# Diffusion-limited thickness in liquid-phase epitaxy

In liquid-phase epitaxy a crystal grows from a melt that holds at least one of its constituents as a solute. When diffusion through the melt sets the growth rate, the layer thickness follows from the diffusion equation and the cooling schedule. This page derives the laws for step cooling, ramp cooling and supercooling, then the limit set by a melt of finite depth.

## Premises and conventions

The coordinate $x$ runs from the growth front, at $x=0$, into the melt. $C(x,t)$ is the number of solute atoms per volume of melt, and $t=0$ is the moment of contact between melt and substrate.

1. The melt is at rest, its temperature $T(t)$ is uniform, and no crystals form inside it. Solute moves by diffusion in one dimension with constant diffusivity $D$.
2. At contact the concentration is $C_0$ throughout the melt. The liquidus temperature for $C_0$ is $T_0$.
3. The melt at the front is in equilibrium with the solid. The liquidus is a straight line of slope $m=dT/dC>0$, so
$$C(0,t)=C_0-\frac{T_0-T(t)}{m}.$$
4. The solid contains $C_s$ solute atoms per volume, with $C_s\gg C_0$.

It is convenient to use the depletion $u=C_0-C$. It obeys
$$\frac{\partial u}{\partial t}=D\frac{\partial^2u}{\partial x^2},\qquad u(x,0)=0,\qquad u(0,t)=\frac{T_0-T(t)}{m}.$$
For a semi-infinite melt, $u\to0$ as $x\to\infty$.

## From flux to thickness

The solute flux toward the solid is
$$J(t)=D\left.\frac{\partial C}{\partial x}\right|_{0}=-D\left.\frac{\partial u}{\partial x}\right|_{0}.$$
A front advancing at speed $v$ also takes up the solute already present in the melt it sweeps over. The balance is therefore $C_sv=J+C(0,t)\,v$, or $v=J/[C_s-C(0,t)]$. Since $C(0,t)\le C_0\ll C_s$, this becomes $v=J/C_s$ to leading order, and
$$d(t)=\frac{1}{C_s}\int_0^tJ(t')\,dt'.$$

The front is held at $x=0$ in the diffusion problem. This requires $d\ll\sqrt{Dt}$, which is checked below.

## Step cooling

The melt is cooled to $T_0-\Delta T$ before contact and then held there. The boundary value is the constant $u(0,t)=\Delta T/m$.

Try $u=f(\eta)$ with $\eta=x/(2\sqrt{Dt})$. Then
$$\frac{\partial u}{\partial t}=-\frac{\eta}{2t}f',\qquad \frac{\partial^2u}{\partial x^2}=\frac{f''}{4Dt},$$
and the diffusion equation reduces to $f''+2\eta f'=0$. Hence $f'\propto e^{-\eta^2}$. The conditions $f(0)=\Delta T/m$ and $f(\infty)=0$ give
$$u=\frac{\Delta T}{m}\,\mathrm{erfc}\!\left(\frac{x}{2\sqrt{Dt}}\right).$$

The slope of $\mathrm{erfc}\,\eta$ at $\eta=0$ is $-2/\sqrt\pi$, so
$$J=\frac{\Delta T}{m}\sqrt{\frac{D}{\pi t}}.$$
Integrating $t'^{-1/2}$ from 0 to $t$ gives $2\sqrt t$, and therefore
$$\boxed{d_{\rm step}=\frac{2\,\Delta T}{mC_s}\sqrt{\frac{Dt}{\pi}}}$$

## Ramp cooling

Contact is made at $T_0$, and the temperature then falls at a constant rate $\alpha>0$. Now $u(0,t)=\alpha t/m$.

The diffusion problem is linear, so the ramp can be built from small steps. The step made between $\tau$ and $\tau+d\tau$ has height $\alpha\,d\tau/m$ and has acted for a time $t-\tau$. Adding the step fluxes gives
$$J=\frac{\alpha}{m}\sqrt{\frac D\pi}\int_0^t\frac{d\tau}{\sqrt{t-\tau}}=\frac{2\alpha}{m}\sqrt{\frac{Dt}{\pi}}.$$

The corresponding profile, with the same $\eta$ as before, is
$$u=\frac{\alpha t}{m}\left[(1+2\eta^2)\,\mathrm{erfc}\,\eta-\frac{2\eta}{\sqrt\pi}e^{-\eta^2}\right].$$
It satisfies the diffusion equation and the boundary condition, and its slope at $x=0$ returns the same flux.

Since $\int_0^t\sqrt{t'}\,dt'=\tfrac23t^{3/2}$,
$$\boxed{d_{\rm ramp}=\frac{4\alpha}{3mC_s}\sqrt{\frac D\pi}\;t^{3/2}}$$

## Supercooling

The melt is first cooled by $\Delta T$ below $T_0$, and cooling continues at rate $\alpha$ after contact. The boundary value is $u(0,t)=(\Delta T+\alpha t)/m$, the sum of the two previous ones. By linearity the depletions, fluxes and thicknesses also add:
$$\boxed{d_{\rm super}=\frac{2}{mC_s}\sqrt{\frac D\pi}\left(\Delta T\,t^{1/2}+\frac{2\alpha}{3}t^{3/2}\right)}$$

This form covers all three schedules, so it serves to check the fixed-front premise:
$$\frac{d}{\sqrt{Dt}}=\frac{2}{\sqrt\pi}\,\frac{\Delta T+\tfrac23\alpha t}{mC_s}\le\frac{2}{\sqrt\pi}\,\frac{C_0}{C_s}.$$
The inequality holds because $C(0,t)\ge0$ requires $\Delta T+\alpha t\le mC_0$. Premise 4 thus ensures $d\ll\sqrt{Dt}$.

## Step cooling with a melt of depth $W$

Let no solute cross the far side of the melt, so $\partial u/\partial x=0$ at $x=W$. Write $u=\Delta T/m-w$. Here $w$ is the concentration still in excess of the equilibrium value at $T_0-\Delta T$. It starts at $\Delta T/m$ and vanishes at $x=0$.

The modes that meet both boundary conditions are $\sin(\lambda_nx/W)$ with $\lambda_n=(n+\tfrac12)\pi$ and $n=0,1,2,\dots$ The expansion coefficients are
$$\frac2W\int_0^W\frac{\Delta T}{m}\sin\frac{\lambda_nx}{W}\,dx=\frac{2\,\Delta T}{m\lambda_n}.$$
Each mode decays as $e^{-\lambda_n^2s}$ with $s=Dt/W^2$, and the integral of its sine over the melt is $W/\lambda_n$. The excess at contact was $W\Delta T/m$ per area. What has left the melt is in the solid, so
$$d=\frac{W\Delta T}{mC_s}\left[1-\sum_{n=0}^{\infty}\frac{2}{\lambda_n^2}e^{-\lambda_n^2s}\right].$$

**Long times.** Every exponential vanishes, and the thickness saturates at
$$\boxed{d_\infty=\frac{W\,\Delta T}{mC_s}}$$

**Short times.** Differentiating $d$ gives the growth rate, and Poisson summation rewrites its series:
$$2\sum_{n=0}^{\infty}e^{-\lambda_n^2s}=\frac{1}{\sqrt{\pi s}}\left[1+2\sum_{k=1}^{\infty}(-1)^ke^{-k^2/s}\right].$$
The leading term is the semi-infinite growth rate. The correction alternates in sign with decreasing terms, so it lowers the rate by a fraction smaller than $2e^{-W^2/(Dt)}$. This bound increases with $t$, so it also covers the thickness accumulated up to $t$. The semi-infinite step law therefore holds for $Dt\ll W^2$.

Setting $d_{\rm step}=d_\infty$ gives the crossover time
$$t_W=\frac{\pi W^2}{4D}.$$
At $t_W$ the series gives a thickness of 0.883 $d_\infty$.

Setting $d_{\rm step}=d_\infty$ locates the crossover where the two limiting laws intersect, as the plot of $d/d_\infty$ against $\sqrt{t/t_W}$ shows for a step-cooled melt of fixed depth $W$ and constant $D$. On this scale the semi-infinite law is a straight line. The series follows it at short times, then bends below the intersection and levels off at $d_\infty$.

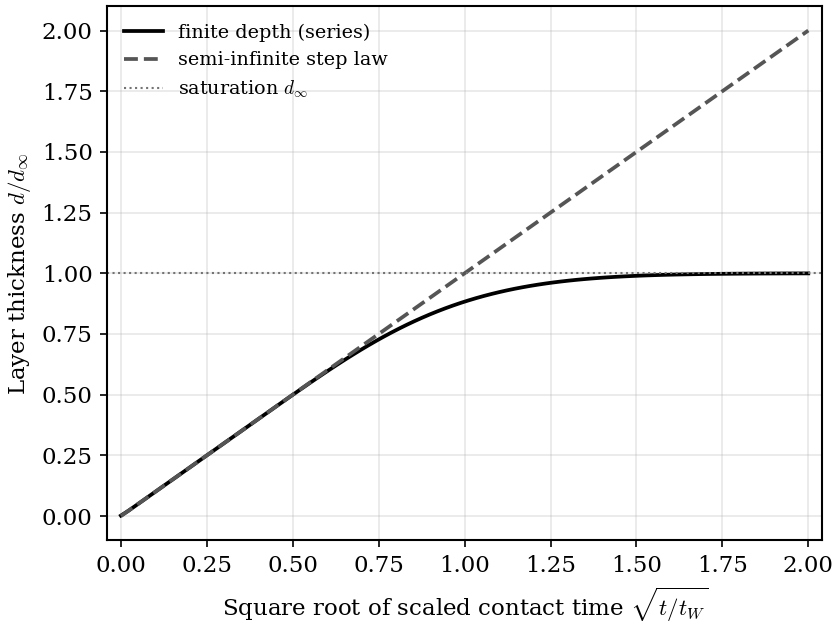

## Illustration: an InGaAsP active layer by step cooling

**Reduction to one solute.** The model melt is indium-rich and contains Ga, As and P. Let $C$ be the sum of the As and P concentrations. If both species diffuse independently with the same $D$, their sum obeys the diffusion equation above. Each group-V site of the solid takes one As or P atom, so $C_s$ is the density of group-V sites. The slope $m$ is an effective one, relating temperature to the summed concentration at the front.

If the As and P concentrations at the front each stay constant during the hold, both fluxes vary as $t^{-1/2}$. Their ratio is then constant, and so is the As:P ratio through the layer.

**Inputs.** The material parameters are assumed round values for a model system.

| Quantity | Value | Status |
|---|---|---|
| Target thickness $d$ | 0.2 µm | given |
| Temperature step $\Delta T$ | 5 K | given |
| Melt depth $W$ | 3 mm | given |
| Diffusivity $D$ | 5 × 10⁻⁵ cm²/s | assumed |
| Effective slope $m$ | 10⁻¹⁹ K cm³ | assumed |
| Group-V site density $C_s$ | 2 × 10²² cm⁻³ | assumed |
| Initial As + P concentration $C_0$ | 10²¹ cm⁻³ | assumed |

**Contact time.** Solving the step law for $t$ gives
$$t=\frac{\pi}{D}\left(\frac{mC_sd}{2\,\Delta T}\right)^2.$$
With the inputs above, $t$ = 1.01 s. Because $d\propto\sqrt t$, the growth rate at the end of this time is $d/(2t)$ = 0.0995 µm/s. A layer twice as thick would need four times the contact time.

**Checks on the premises.**

- The concentration ratio is $C_0/C_s$ = 0.050, which is the small parameter of premise 4.
- The diffusion length is $\sqrt{Dt}$ = 70.9 µm, less than a tenth of $W$. The finite depth therefore lowers the thickness by a fraction below $2e^{-100}$.
- The saturation thickness is $d_\infty$ = 7.50 µm, and the crossover time is $t_W$ = 1410 s. Both exceed the values for the target layer by more than a factor of ten.

In this model the contact time, rather than the solute supply of the melt, sets the thickness of the active layer.